Dear colleague,

A germanium core that fills a narrow tube recedes under chlorine vapour at a falling rate, because the chlorine must travel down an ever longer empty channel. The seven problems below lead from the flight of single molecules to the recess x(t), and the last one puts in numbers for a germanium model.

Conventions and premises. The tube is circular, with inner diameter w, and lies parallel to the wafer surface. Its mouth opens into a chlorine gas at rest with pressure p and temperature T. At t = 0 the germanium is flush with the mouth; later its flat end face stands at depth x. The tube wall is inert and sends every molecule back diffusely, that is, with the cosine law. Molecules do not collide with each other inside the tube (molecular flow). A chlorine molecule that strikes the germanium reacts with probability s, where 0 < s ≤ 1, and otherwise leaves diffusely. Reaction products escape without reacting again or blocking the face. A flux is a number of molecules per area and time, and J₀ is the flux that enters the mouth from outside.

PROBLEM 1. Transmission of a long tube

Let the far end absorb every molecule that reaches it. Find the fraction K of the entering molecules that reaches the far end when x is much larger than w.

Solution. Let z run along the axis from the mouth, and let Φ(z) be the flux striking the wall. In the steady state an inert wall emits the same flux. Try a linear profile with slope g = dΦ/dz. A wall point then receives molecules from both sides, and directions that are mirror images in the cross-sectional plane bring equal and opposite deviations from Φ(z). The linear profile therefore balances emission and arrival.

Now count the net flow N through the cross-section at z. Molecules that cross it at angle θ to the axis left the wall at z − ℓ cos θ, where ℓ is the length of their path since then. The cosine law gives them the intensity Φ/π per solid angle, so

N = (1/π) ∫dA ∫dφ ∫₀^π dθ sin θ cos θ [Φ(z) − g ℓ cos θ].

The first term integrates to zero. In the second, ℓ = ρ/sin θ, where ρ is the distance to the wall measured within the cross-section. Since ∫₀^π cos²θ dθ = π/2,

N = −(g/2) ∫dA ∫dφ ρ.

For a fixed direction φ, cut the disc into parallel chords at distance b from the centre. With r = w/2, a chord has length c = 2√(r² − b²), and the integral of ρ along it is c²/2 = 2(r² − b²). Integrating over b from −r to r gives 8r³/3 = w³/3. All directions together give 2πw³/3, hence

N = −π g w³/3.

Division by the area πw²/4 gives the net flux −4wg/3. To leading order in w/x, the linear profile may be extended to both ends, with Φ = J₀ at the mouth and Φ = 0 at the absorbing end. Then g = −J₀/x, and

K = 4w/(3x) for x ≫ w.

The same calculation yields a diffusion coefficient. With Φ = n_g v̄/4, where n_g is the gas density and v̄ = √(8k_BT/(πm)) the mean speed of molecules of mass m, the net flux is −D dn_g/dz with D = w v̄/3. We shall need D in Problem 7.

PROBLEM 2. Joining the short and the long tube

Find a simple K(x) that has the right value at x = 0 and the right leading behaviour for a long tube.

Solution. A tube of zero length passes every molecule, so K(0) = 1. The long tube has 1/K = 3x/(4w). Adding the two inverse probabilities gives the interpolation

K(x) = 1/(1 + 3x/(4w)).

At x = 0 it equals 1, and for x → ∞ the product xK tends to 4w/3, as Problem 1 demands. Between these limits the formula is a premise of the model. According to it, half of the entering molecules reach the far end when x = 4w/3.

PROBLEM 3. An end that reacts with probability s

Replace the absorbing end by germanium. What is the probability P that a molecule entering the mouth reacts before it escapes?

Solution. The molecule reaches the germanium with probability K. There it reacts with probability s, or leaves again with probability 1 − s. I take each departure to be uniform over the end face and diffuse. The tube looks the same from both ends, so a departing molecule reaches the mouth with probability K and is then lost. With probability 1 − K it comes back to the germanium and has another chance.

One unsuccessful round trip thus carries the factor (1 − s)(1 − K), which is smaller than 1. Summing over the number j of such trips,

P = K s Σⱼ [(1 − s)(1 − K)]ʲ = K s/(K + s − K s), with j = 0, 1, 2, …

The inverse is easier to read:

1/P = 1/s + 1/K − 1.

Insert 1/K = 1 + 3x/(4w). The two ones cancel, and

P = s/(1 + 3sx/(4w)).

At x = 0 this is s, the value for an open face. The tube length enters multiplied by s: the smaller s is, the longer the tube must be before transport limits the reaction.

The length at which P has fallen to s/2 deserves a symbol:

X = 4w/(3s), so that P = s/(1 + x/X).

PROBLEM 4. Motion of the germanium face

Let n be the number of germanium atoms per volume, and let ν chlorine molecules be consumed per removed atom. Find the equation for x(t).

Solution. Assume that the gas in the tube adjusts to each depth x before the face has moved appreciably. The steady-state P then holds at every moment. In the time dt, a face of area A consumes A J₀ P dt molecules and loses A n dx atoms. Therefore

ν n dx/dt = J₀ P.

An open face, with P = s, recedes at the rate

R₀ = s J₀/(ν n).

In the tube the rate is

dx/dt = R₀/(1 + 3sx/(4w)).

Separate the variables and integrate from x = 0 at t = 0:

x + 3s x²/(8w) = R₀ t.

This is the law of the recess. The first term is the time spent on the surface reaction, expressed as a length; the second is the added cost of transport through the tube. In terms of X it reads x + x²/(2X) = R₀t, and the positive root is

x(t) = X [√(1 + 2R₀t/X) − 1].

PROBLEM 5. From t to √t

Find the early and late forms of x(t), and a measure of where the recess stands between them.

Solution. For R₀t ≪ X, expand the root:

x = R₀t − (R₀t)²/(2X) + …

The recess starts linearly, at the rate of an open face. For R₀t ≫ X,

x = √(2X R₀t) − X + …,

where the omitted terms vanish as t → ∞. The leading term is

√(2X R₀t) = √(8w R₀t/(3s)) = √(8w J₀t/(3νn)).

The reaction probability has cancelled. A more reactive face consumes chlorine faster at first, but it also reaches the transport limit at a smaller depth. The leading term grows as √w, so a tube four times as wide gives twice the late recess.

The local exponent α = d ln x/d ln t measures the position between the two regimes. From the rate and the law of Problem 4,

α = (t/x) dx/dt = (1 + x/(2X))/(1 + x/X) = 1/2 + X/(2(X + x)).

It falls steadily from 1 to 1/2 as x grows. At x = X it is 3/4, and this depth is reached at t = 3X/(2R₀).

PROBLEM 6. Reading s from two recess depths

You measure depths x₁ and x₂ after the times t₁ and t₂ in tubes of the same known diameter, under the same conditions. How do you obtain s without knowing J₀, ν or n?

Solution. Divide the law by R₀x:

t/x = 1/R₀ + [3s/(8wR₀)] x.

A plot of t/x against x is a straight line. Its intercept a and slope b follow from the two points:

b = (t₂/x₂ − t₁/x₁)/(x₂ − x₁), a = t₁/x₁ − b x₁.

Since b/a = 3s/(8w),

s = 8wb/(3a).

Inserting R₀ = sJ₀/(νn) shows what each quantity tells you. The intercept is νn/(sJ₀) and contains the surface reaction. The slope is 3νn/(8wJ₀) and does not contain s. A change of s at fixed gas supply therefore shifts the line without tilting it.

PROBLEM 7. Chlorine on a germanium core

A model germanium core sits in an inert tube with w = 50 nm. The chlorine outside has p = 0.1 Pa and T = 600 K, and the mass of a Cl₂ molecule is 70.9 amu. Assume s = 0.1, an atom density n = 4.4 × 10²² cm⁻³, and one Cl₂ molecule per removed atom (ν = 1, product GeCl₂). Find the recess after 60, 600 and 6000 s. Then examine the premises and the influence of the assumed s.

Solution. For an ideal gas at rest, kinetic theory gives the flux into the mouth:

J₀ = p/√(2πm k_BT) = 1.28 × 10¹⁷ cm⁻² s⁻¹.

The open face recedes at

R₀ = sJ₀/(νn) = 2.90 nm/s,

and the length that separates the two regimes is

X = 4w/(3s) = 667 nm.

The depth x = X is reached after 3X/(2R₀) = 344 s. The root from Problem 4 and the exponent from Problem 5 give:

After 60 s: open face 174 nm, tube 156 nm, α = 0.905.
After 600 s: open face 1740 nm, tube 997 nm, α = 0.700.
After 6000 s: open face 1.74 × 10⁴ nm, tube 4200 nm, α = 0.569.

At the last time the leading root term by itself would give 4820 nm. It exceeds the full result by 621 nm, and by Problem 5 this excess tends to X at late times. If you fit a pure √t law, you should therefore allow for the constant −X.

The plot below shows the recess in the tube against time on logarithmic axes, with the open face and the leading root term for comparison, for w = 50 nm, p = 0.1 Pa, T = 600 K, s = 0.1 and the values of n and ν given above. The tube curve starts along the open-face line, bends away from it around the depth X, and approaches the root term from below.

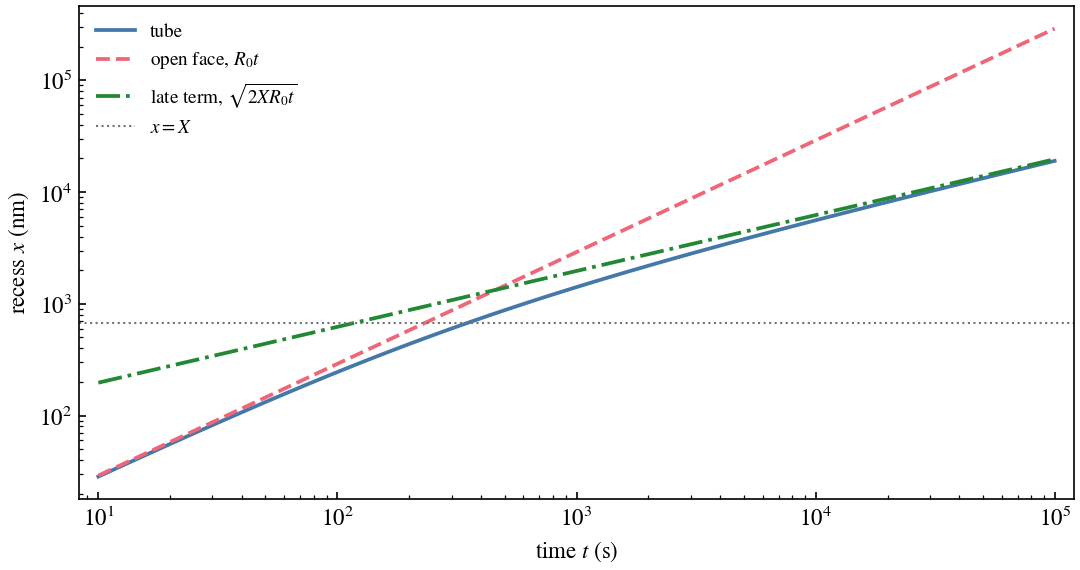

Molecular flow. For hard spheres with an assumed collision diameter d = 0.5 nm, the mean free path in the outside gas is

λ = k_BT/(√2 π d² p) = 74.6 mm.

This is 1.49 × 10⁶ times the tube diameter. At the outside density, a chlorine molecule in the tube would thus meet the wall long before it met another chlorine molecule.

Steady gas profile. The mean speed is v̄ = 423 m/s, so D = w v̄/3 = 0.0705 cm²/s. At the largest depth in the list, the diffusion time x²/D is 2.50 × 10⁻⁶ s. During that time the face advances by the fraction 2.37 × 10⁻¹⁰ of x. The gas profile follows the moving face, as Problem 4 assumed.

Influence of s. Let s be twice the assumed value, with everything else unchanged. The open face then recedes twice as fast. In the tube the recess grows by the factor 1.23 after 600 s and by the factor 1.07 after 6000 s. The second factor is closer to 1, as the cancellation of s in the late law requires.

Consistency. Treat the first and last tube depths in the list as if they were measurements and insert them into Problem 6. They return s = 0.100, the value that was put in. With your own two depths in their place, the same formula replaces the assumed s by a fitted one, under the premises stated at the start.

These depths belong to the model with its assumed s, n and ν. For your planning, the law can be turned round: a desired recess x takes the time

t = (x/R₀)(1 + 3sx/(8w)).

The factor in brackets is the price of the tube relative to an open face. For the depth reached after 6000 s it is 4.15.